# Oscillatory adatom interaction mediated by a surface-state band

Two adatoms on a flat terrace scatter the electrons of a surface-state band. The scattered waves interfere, and the electronic energy then depends on the separation $d$ of the adatoms. For two identical s-wave scatterers, at large $k_Fd$ and zero temperature,

$$U(d)\simeq-E_F\left(\frac{2\sin\delta_F}{\pi}\right)^2\frac{\sin(2k_Fd+2\delta_F)}{(k_Fd)^2}. \tag{1}$$

Here $E_F$ is the Fermi energy measured from the band bottom, $k_F$ the Fermi wavenumber and $\delta_F$ the phase shift at $E_F$. The sign convention is that $U<0$ means attraction relative to infinite separation.

Equation (1) is derived twice below. The first route takes the trace of a Green function and integrates along complex energies. The second counts real standing waves and bound states.

## The model

The model is of the kind "Ce adatoms on a Ag(111) contact film": two identical adatoms on a metal terrace. Its band parameters are assumed, so the numbers below belong to the model.

**Band.** Electrons move freely in two dimensions with effective mass $m$, so that $E=\hbar^2k^2/2m$. There are two spin states, and both scatter alike. No electron is lost to bulk states, which makes the phase shift real.

**Reservoir.** The terrace is large and holds the electrons at fixed chemical potential $E_F$. The energy to compare is therefore the grand potential. Electrons are independent particles, and elastic, electrostatic and direct chemical forces between the adatoms are left out of $U$.

**Scatterer.** Outside a single adatom the s-wave is

$$\psi\propto\cot\delta\,J_0(kr)-Y_0(kr),$$

which at large $r$ is proportional to $\cos(kr-\pi/4+\delta)/\sqrt r$. At small $r$, with Euler's constant $\gamma$,

$$\psi\to\cot\delta-\frac2\pi\left[\ln\frac{kr}{2}+\gamma\right].$$

A zero-range scatterer imposes the same short-distance shape at every energy. This requires

$$\cot\delta(k)=\frac2\pi\ln(ka), \tag{2}$$

with one length $a$, and the boundary condition at each adatom becomes

$$\psi\propto\ln\frac{2a}{r}-\gamma\qquad(r\to0). \tag{3}$$

The phase shift is taken between $0$ and $\pi$. Any $\delta_F$ in this interval can be set by the choice of $a$.

**From states to energy.** Let $\Delta N(E)$ be the change, per spin, in the number of states below $E$ when the adatoms are brought from infinite separation to $d$. With the density change $\Delta\rho=d\Delta N/dE$, an integration by parts gives

$$U=2\int_{-\infty}^{E_F}(E-E_F)\,\Delta\rho\,dE=-2\int_{-\infty}^{E_F}\Delta N(E)\,dE. \tag{4}$$

Both routes start from (4). They differ in how they find $\Delta N$ and how they do the integral.

## Route 1: Green function and complex energy

### Step 1: the Green function with two adatoms

Write $\kappa=-ik$, with $\mathrm{Re}\,\kappa>0$ for energies in the upper half plane. The free Green function $(E-H_0)^{-1}$ is

$$G_0(r)=-\frac{m}{\pi\hbar^2}K_0(\kappa r).$$

With adatoms at $\mathbf r_1$ and $\mathbf r_2$, each adds an outgoing wave of amplitude $A_i$:

$$G(\mathbf r,\mathbf r')=G_0(\mathbf r-\mathbf r')+\sum_iG_0(\mathbf r-\mathbf r_i)A_i.$$

Near adatom $i$, at distance $r$, the function $K_0(\kappa r)$ tends to $\ln(2/\kappa r)-\gamma$. The rest of $G$ tends to a constant,

$$F_i=G_0(\mathbf r_i-\mathbf r')+G_0(d)A_j,\qquad j\ne i.$$

Condition (3) requires that the logarithm and the constant combine to $-(m/\pi\hbar^2)A_i[\ln(2a/r)-\gamma]$. Hence

$$F_i=\frac{A_i}{t},\qquad \frac1t=-\frac{m}{\pi\hbar^2}\ln(\kappa a).$$

In matrix form, $\sum_jM_{ij}A_j=G_0(\mathbf r_i-\mathbf r')$ with

$$M=\begin{pmatrix}1/t&-G_0(d)\\-G_0(d)&1/t\end{pmatrix}.$$

### Step 2: the trace

The trace of $G-G_0$ contains the integrals $\int G_0(\mathbf r_j-\mathbf r)G_0(\mathbf r-\mathbf r_i)\,d^2r$. Because $(E-H_0)^{-2}=-d(E-H_0)^{-1}/dE$, the integral for $i\neq j$ is $-dG_0(d)/dE=dM_{ij}/dE$.

For $i=j$, the integral $\int_0^\infty xK_0(x)^2dx=1/2$ gives

$$\int G_0^2\,d^2r=\left(\frac{m}{\pi\hbar^2}\right)^2\frac{\pi}{\kappa^2}=\frac{m^2}{\pi\hbar^4\kappa^2}.$$

From $\kappa^2=-2mE/\hbar^2$ follows $d\kappa/dE=-m/(\hbar^2\kappa)$, so $d(1/t)/dE$ has the same value. Thus every integral equals $dM_{ij}/dE$, and

$$\mathrm{Tr}(G-G_0)=\mathrm{Tr}\left(M^{-1}\frac{dM}{dE}\right)=\frac{d}{dE}\ln\det M.$$

The determinant is $\det M=t^{-2}D$, where

$$D(E)=1-w^2,\qquad w=tG_0(d)=\frac{K_0(\kappa d)}{\ln(\kappa a)}. \tag{5}$$

The factor $t^{-2}$ belongs to two isolated adatoms. The density of states is $-\mathrm{Im}\,\mathrm{Tr}\,G/\pi$ just above the real axis, so the part that depends on separation is

$$\Delta N(E)=-\frac1\pi\,\mathrm{Im}\ln D(E+i0).$$

### Step 3: turn the contour

Equation (4) becomes

$$U=\frac2\pi\,\mathrm{Im}\int_{-\infty}^{E_F}\ln D(E+i0)\,dE.$$

In the open upper half plane $D$ has no zero, since a zero would be a complex eigenvalue of a self-adjoint Hamiltonian. It has no pole either, because $\ln(\kappa a)=0$ requires real $\kappa$. So $\ln D$ is analytic there.

On a large arc from the vertical direction to the negative real axis, $\mathrm{Re}\,\kappa\ge|k|/\sqrt2$, and $\ln D$ vanishes exponentially. The path can therefore be replaced by the vertical line $E=E_F+iy$, run downwards from infinity:

$$U=-\frac2\pi\int_0^\infty\ln\left|D(E_F+iy)\right|dy. \tag{6}$$

This holds for every $d$ in the zero-range model. The band bottom and the bound states are included in it without separate terms.

### Step 4: large separation

For large $|\kappa|d$, $K_0(\kappa d)^2\simeq\pi e^{-2\kappa d}/(2\kappa d)$. From (2),

$$\frac1{\ln(\kappa a)}=\frac{2}{\pi}\,\frac{1}{\cot\delta-i}=\frac2\pi\sin\delta\,e^{i\delta}.$$

Together these give

$$w^2\simeq\frac{2i\sin^2\delta}{\pi kd}\,e^{2i(kd+\delta)}.$$

Since $dE/dk=2E_F/k_F$ at the Fermi level, the wavenumber on the vertical line is $k\simeq k_F+iyk_F/(2E_F)$. The exponential then contains the factor $e^{-yk_Fd/E_F}$, which confines $y$ to the order of $E_F/(k_Fd)$. Over this range $\delta$ and the prefactor change by a relative amount of order $1/(k_Fd)$. They may be taken at $E_F$ for the leading term.

With $\ln D\simeq-w^2$,

$$U\simeq\frac2\pi\,\mathrm{Re}\left[\frac{2i\sin^2\delta_F}{\pi k_Fd}e^{2i(k_Fd+\delta_F)}\right]\int_0^\infty e^{-yk_Fd/E_F}dy.$$

The integral is $E_F/(k_Fd)$, and $\mathrm{Re}(ie^{i\varphi})=-\sin\varphi$. The result is (1).

## Route 2: standing waves and counted states

### Step 1: two real standing waves

The pair has a mirror symmetry that exchanges the adatoms. Waves are therefore even ($s=+1$) or odd ($s=-1$). At real energy $E>0$, try

$$\psi_s=[\cot\eta_sJ_0(kr_1)-Y_0(kr_1)]+s[\cot\eta_sJ_0(kr_2)-Y_0(kr_2)],$$

where $r_1,r_2$ are the distances to the adatoms. Far away, each bracket is a wave shifted by the same phase $\eta_s$. These are the two scattering eigenchannels of the pair. Waves that vanish at both adatoms are not scattered.

Near adatom 1 the second bracket is a constant. The wave must have the single-adatom form $\cot\delta-Y_0(kr_1)$ there, so

$$\cot\eta_s+s[\cot\eta_sJ_0(kd)-Y_0(kd)]=\cot\delta,$$

$$\cot\eta_s=\frac{\cot\delta+sY_0(kd)}{1+sJ_0(kd)}. \tag{7}$$

By symmetry the same condition holds at adatom 2. The denominator is positive for $k>0$, so $\eta_s$ stays between $0$ and $\pi$ and varies continuously.

### Step 2: count the states

Friedel's sum rule for a short-range scatterer states that the number of states below $E>0$, per spin and with bound states included, changes by the sum of the eigenphases divided by $\pi$. The phases are fixed to vanish at infinite energy, which (2) and (7) satisfy. Relative to two isolated adatoms,

$$\Delta N=\frac{\Delta\eta}{\pi},\qquad \Delta\eta=\eta_++\eta_--2\delta\qquad(E>0).$$

Below the band bottom, the states are bound waves $K_0(\kappa r_1)+sK_0(\kappa r_2)$ with real $\kappa$. Condition (3) gives

$$\ln(\kappa_sa)=sK_0(\kappa_sd),\qquad E_s=-\frac{\hbar^2\kappa_s^2}{2m}. \tag{8}$$

An isolated adatom has $\kappa=1/a$ and energy $E_b=-\hbar^2/(2ma^2)$. For $d>2ae^{-\gamma}$ both the even and the odd bound state exist. Equation (4) then reads

$$U=2(E_++E_--2E_b)-\frac2\pi\int_0^{E_F}\Delta\eta\,dE. \tag{9}$$

### Step 3: combine the phases

For any real phase, $e^{2i\eta}=(\cot\eta+i)/(\cot\eta-i)$. Insert (7), multiply the even and odd factors, and divide by $e^{4i\delta}$. With $J=J_0(kd)$ and $Y=Y_0(kd)$,

$$e^{2i\Delta\eta}=\frac{Z^*}{Z},\qquad Z=1-\left(\frac{Y-iJ}{\cot\delta-i}\right)^2=1+\sin^2\delta\,e^{2i\delta}(J+iY)^2.$$

Hence $\Delta\eta=-\mathrm{Im}\ln Z$, on the branch that vanishes at large $d$. For large $kd$,

$$(J+iY)^2\simeq-\frac{2i}{\pi kd}e^{2ikd},$$

and therefore

$$\Delta\eta\simeq\frac{2\sin^2\delta}{\pi kd}\cos(2kd+2\delta). \tag{10}$$

The higher powers in $\ln Z$ carry factors $e^{4ikd},e^{6ikd},\dots$, so they oscillate too and are smaller by further powers of $1/(kd)$.

Step 3 replaces the full phase change, which follows from (7), by its large-distance form (10); both are plotted at the Fermi level against $k_Fd$, with an assumed phase shift $\delta_F$ of 1.2 rad held fixed. The two curves differ clearly at the smallest separations and draw together as $k_Fd$ grows, while the oscillation dies away.

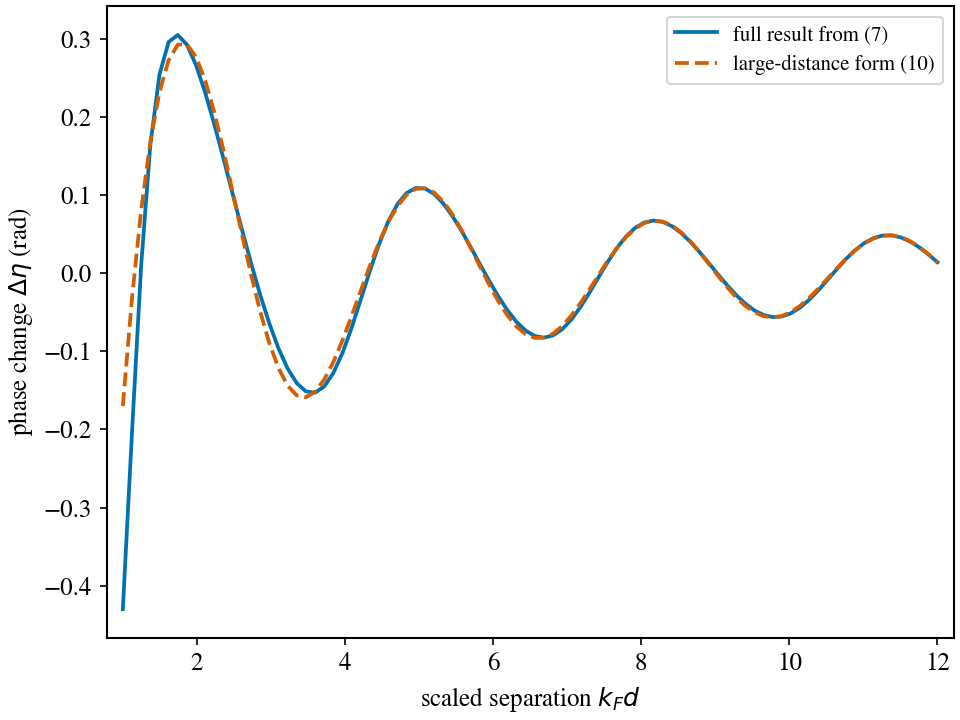

### Step 4: integrate over the filled band

Integrate (10) by parts. The phase $2kd$ changes with energy at the rate $2d\,dk/dE=k_Fd/E_F$ at the Fermi level. The upper limit contributes

$$\int^{E_F}\Delta\eta\,dE\simeq\frac{2\sin^2\delta_F}{\pi k_Fd}\,\frac{E_F}{k_Fd}\sin(2k_Fd+2\delta_F).$$

Two other pieces must be checked.

- **Band bottom.** Set $x=kd$, so that $dE=(\hbar^2/md^2)\,x\,dx$. For $x$ of order one, (2) gives $\cot\delta=(2/\pi)\ln(xa/d)$, which grows in magnitude as $\ln(d/a)$. There $\Delta\eta$ is of order $1/\ln^2(d/a)$. Since $\Delta\eta$ can change sign in this range, this gives an upper bound: the contribution to $U$ is at most of order $\hbar^2/[md^2\ln^2(d/a)]$. Relative to the amplitude in (1), the bound falls as $1/\ln^2(d/a)$ when $d$ grows at fixed $a$ and $k_F$, so the band bottom does not enter the leading term.
- **Bound states.** In (8) the first-order shifts are opposite for $s=\pm1$ and cancel in the sum. The remainder falls as $e^{-2d/a}$ times a power of $d$, which is faster than $d^{-2}$.

Multiplying the upper-limit term by $-2/\pi$ gives (1) again.

## Numbers for the model

Take an assumed effective mass of 0.4 electron masses, an assumed $E_F$ of 60 meV and an assumed $\delta_F$ of 1.2 rad. Then $k_F=\sqrt{2mE_F}/\hbar$ is 0.794 nm⁻¹, and (2) gives $a$ = 2.32 nm.

The two full expressions can be compared before any large-distance step. At $k_Fd$ = 6, equation (6) gives $U$ = −0.61690 meV, and equation (9) gives −0.61690 meV. At $k_Fd$ = 400, the ratio of (6) to (1) is 1.001.

The wells of (1) follow from $dU/dd=0$:

$$\tan(2k_Fd+2\delta_F)=k_Fd,\qquad 2k_Fd+2\delta_F=2\pi n+\arctan(k_Fd).$$

The sine is positive on this branch, so these extrema are minima. For the chosen $\delta_F$ the first well has $n=1$. The spacing of successive wells tends to $\pi/k_F$, here 3.96 nm.

| Well $n$ | $d$ (nm) | $U$ from (1) (meV) | $U$ from (6) at the same $d$ (meV) |
|---|---|---|---|
| 1 | 3.20 | −3.05 | −3.04 |
| 2 | 7.29 | −0.622 | −0.652 |
| 3 | 11.3 | −0.262 | −0.272 |

## What "low temperature" means

At temperature $T$ the occupation is the Fermi function $f(E)$, and (4) becomes $U_T=-2\int\Delta N\,f\,dE$. Since $dU_0(E)/dE=-2\Delta N(E)$, where $U_0(E)$ is the zero-temperature result with Fermi energy $E$, an integration by parts gives

$$U_T=\int\left(-\frac{df}{dE}\right)U_0(E)\,dE.$$

For $k_BT\ll E_F$, keep the amplitude of (1) fixed and expand its phase to first order in $E-E_F$. The slope is $k_Fd/E_F$ at large $k_Fd$. The thermal average multiplies (1) by

$$\Theta=\frac{\xi}{\sinh\xi},\qquad \xi=\frac{\pi k_Fd\,k_BT}{E_F}. \tag{11}$$

Equation (1) therefore needs $\xi\ll1$, a condition that becomes stricter as $d$ grows. At 10 K, $\Theta$ in the first well is 0.9978. The separation at which $\xi=1$ is 27.9 nm.

For dilute adatoms in thermal equilibrium on the terrace, the pair density relative to its value at large separation is $e^{-U_T/k_BT}$. With (1) and (11), this factor in the first well is 34.1. The band thus favours a separation set by $k_F$ and $\delta_F$.

## What each route assumes

**Both routes** assume:

- a parabolic two-dimensional band with two spin states and no loss to bulk states;
- independent electrons at fixed chemical potential and zero temperature;
- identical zero-range s-wave scatterers that obey (2);
- $k_Fd\gg1$ for the last step, with $a$ and $k_F$ held fixed as $d$ grows.

The length $a$ enters the leading term through $\delta_F$ alone.

**Route 1** also assumes that the Hamiltonian is self-adjoint and that the scattering amplitude $t(E)$ is analytic in the upper half plane. These properties permit the turn of the contour. In return, the band bottom and the bound states need no separate estimate.

**Route 2** also assumes Friedel's sum rule and the mirror symmetry of the pair. It works with real energies, so it must treat the bound states and the band bottom explicitly. For the band bottom an upper bound suffices, which vanishes relative to (1) as $d$ grows at fixed $a$ and $k_F$.